# How the optimum pass voltage of a NAND string responds to change

**The question.** In a vertical NAND array, inhibited strings are precharged to $V_0$ = 2 V and the selected word line is pulsed to $V_\mathrm{pgm}$ = 20 V. The other word lines carry $V_\mathrm{pass}$, chosen to make the larger of two disturbs least. If one condition changes, which way and how far do this optimum and its disturb move?

**Where the boost comes from.** Take the inhibited channel as an equipotential that starts at $V_0$ with the word lines grounded, then floats without leakage. Per cell it has capacitance $C_g$ to the word line and $C_s$ to fixed potentials. The model omits the extra coupling from the selected word line. Charge conservation, $C_g(V_\mathrm{ch}-V_\mathrm{pass})+C_sV_\mathrm{ch}=(C_g+C_s)V_0$, gives

$$V_\mathrm{ch}=V_0+GV_\mathrm{pass},\qquad G=\frac{C_g}{C_g+C_s},\qquad 0<G<1.$$

**Where the two times come from.** Each bit line serves $S$ strings that share $N$ word lines, so a word line holds $S$ pages. Each page is programmed once, for a time $\tau$ at constant $V_\mathrm{pgm}$. Follow a cell that is to stay erased. Its string is inhibited during all $S$ pages of its word line, so it sees $V_\mathrm{pgm}-V_\mathrm{ch}$ for $t_1=S\tau$. If every other cell of its string is programmed, with the channel grounded, it also sees $V_\mathrm{pass}$ for $t_2=(N-1)\tau$. The model counts these two exposures.

**What is meant by disturb.** Assume that a gate-to-channel voltage $V$ shifts the threshold at the rate $r\,e^{V/v}$, with the same constants $r$ and $v$ in both exposures and no feedback from the stored charge. The program disturb and the pass disturb are then

$$D_1=rt_1\,e^{(V_\mathrm{pgm}-V_0-GV_\mathrm{pass})/v},\qquad D_2=rt_2\,e^{V_\mathrm{pass}/v}.$$

**Why the crossing is the optimum.** As $V_\mathrm{pass}$ rises, $D_1$ falls and $D_2$ rises. A step either way from their crossing therefore raises the larger one. Equating the logarithms gives the optimum, and substitution gives the common disturb:

$$V^*=\frac{V_\mathrm{pgm}-V_0-v\ln(t_2/t_1)}{1+G},$$

$$D^*=r\,t_1^{1/(1+G)}\,t_2^{G/(1+G)}\exp\frac{V_\mathrm{pgm}-V_0}{(1+G)v}.$$

The unselected cells are taken to conduct at all pass voltages considered. For $N$ = 128, $S$ = 4 and the assumed model parameters $G$ = 0.8 and $v$ = 0.5 V, the optimum is 9.04 V and the channel reaches 9.23 V. Equal disturbs do not mean equal voltages: the shorter exposure is at 10.8 V, higher than $V^*$ by $v\ln(t_2/t_1)$ = 1.73 V.

**The signs, by reasoning.** A change that raises $D_1$ alone calls for a higher pass voltage, so $V^*$ rises and takes $D_2$ up with it. Less precharge, higher $V_\mathrm{pgm}$, more strings and weaker coupling all act this way; more precharge does the reverse. More word lines raise $D_2$, so $V^*$ falls, at the cost of a larger $D_1$. A longer pulse raises both in proportion and leaves the crossing where it was.

**The sizes, from one rule.** Let a change at fixed $v$ multiply $D_1$ by $a$ and $D_2$ by $b$ at the old optimum, and let $G'$ be the coupling afterwards. The new crossing obeys $a\,e^{-G'\Delta V^*/v}=b\,e^{\Delta V^*/v}$, so

$$\Delta V^*=\frac{v\ln(a/b)}{1+G'},\qquad \frac{D^*_\mathrm{new}}{D^*}=a^{1/(1+G')}\,b^{G'/(1+G')}.$$

If the pass voltage is not retuned, the larger disturb changes by the factor $\max(a,b)$ instead.

Voltage changes give $a=e^{(\Delta V_\mathrm{pgm}-\Delta V_0)/v}$, and a coupling change gives $a=e^{(G-G')V^*/v}$, both with $b=1$. Doubling $S$ gives $a=2$, $b=1$. Doubling $N$ gives $a=1$, $b=(2N-1)/(N-1)$. Doubling $\tau$ gives $a=b=2$. The model's responses are:

| Change | $\Delta V^*$ (V) | Disturb factor, retuned | Disturb factor, not retuned |
|---|---|---|---|
| Precharge raised by 1 V | −0.556 | 0.329 | 1 |
| Precharge lost, $V_0=0$ | 1.11 | 9.23 | 54.6 |
| $V_\mathrm{pgm}$ raised by 1 V | 0.556 | 3.04 | 7.39 |
| $N$ doubled | −0.194 | 1.36 | 2.01 |
| $S$ doubled | 0.193 | 1.47 | 2 |
| $G$ lowered to an assumed 0.7 | 0.532 | 2.90 | 6.10 |
| $\tau$ doubled | 0 | 2 | 2 |

**Reading the table.** Extra precharge leaves the larger disturb unchanged until the pass voltage is lowered, because $D_2$ does not contain $V_0$. After retuning, doubling the strings costs more than doubling the word lines, because $t_1$ carries the larger exponent in $D^*$ when $G<1$.

Each crossing of a falling $D_1$ line with a rising $D_2$ line in the plot of disturb against $V_\mathrm{pass}$ is an optimum; the original one lies at 9.04 V and sets the unit $D^*$. With $V_\mathrm{pgm}$ = 20 V, $S$ = 4, $G$ = 0.8 and $v$ = 0.5 V held fixed, raising $V_0$ from 2 V by 1 V lowers only $D_1$, so the crossing slides down the $D_2$ line to 0.329 $D^*$. Doubling $N$ from 128 also moves the crossing to a lower voltage, but it does so by lifting $D_2$, so the crossing climbs the $D_1$ line to 1.36 $D^*$.

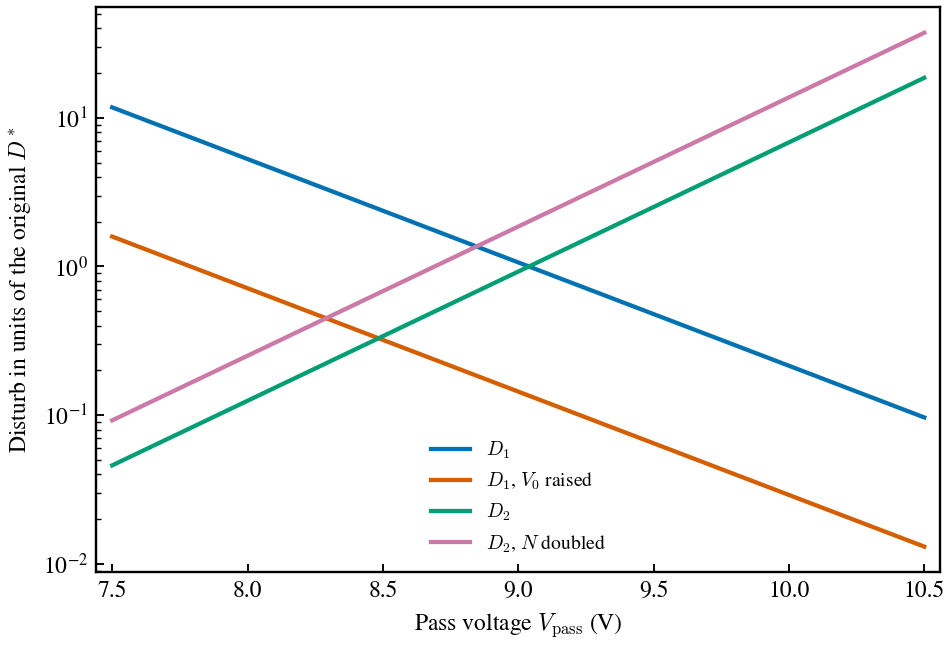

**Paying for a taller string with precharge.** $D^*$ stays fixed if $a=b^{-G}$. Doubling $N$ is therefore offset by an extra precharge $Gv\ln b$ = 0.279 V, provided the pass voltage is lowered by $v\ln b$ = 0.349 V.

**If the sum is minimised instead.** The cell followed above accumulates $D_1+D_2$. Its derivative vanishes at $D_2=GD_1$, which lies at $V^*+v\ln G/(1+G)$, here 0.0620 V below $V^*$. The least sum is $(1+G)\,G^{-G/(1+G)}D^*$. The offset and the prefactor are fixed by $G$ and $v$, so the shifts and retuned factors in the table also hold for the sum in every row that keeps $G$ unchanged.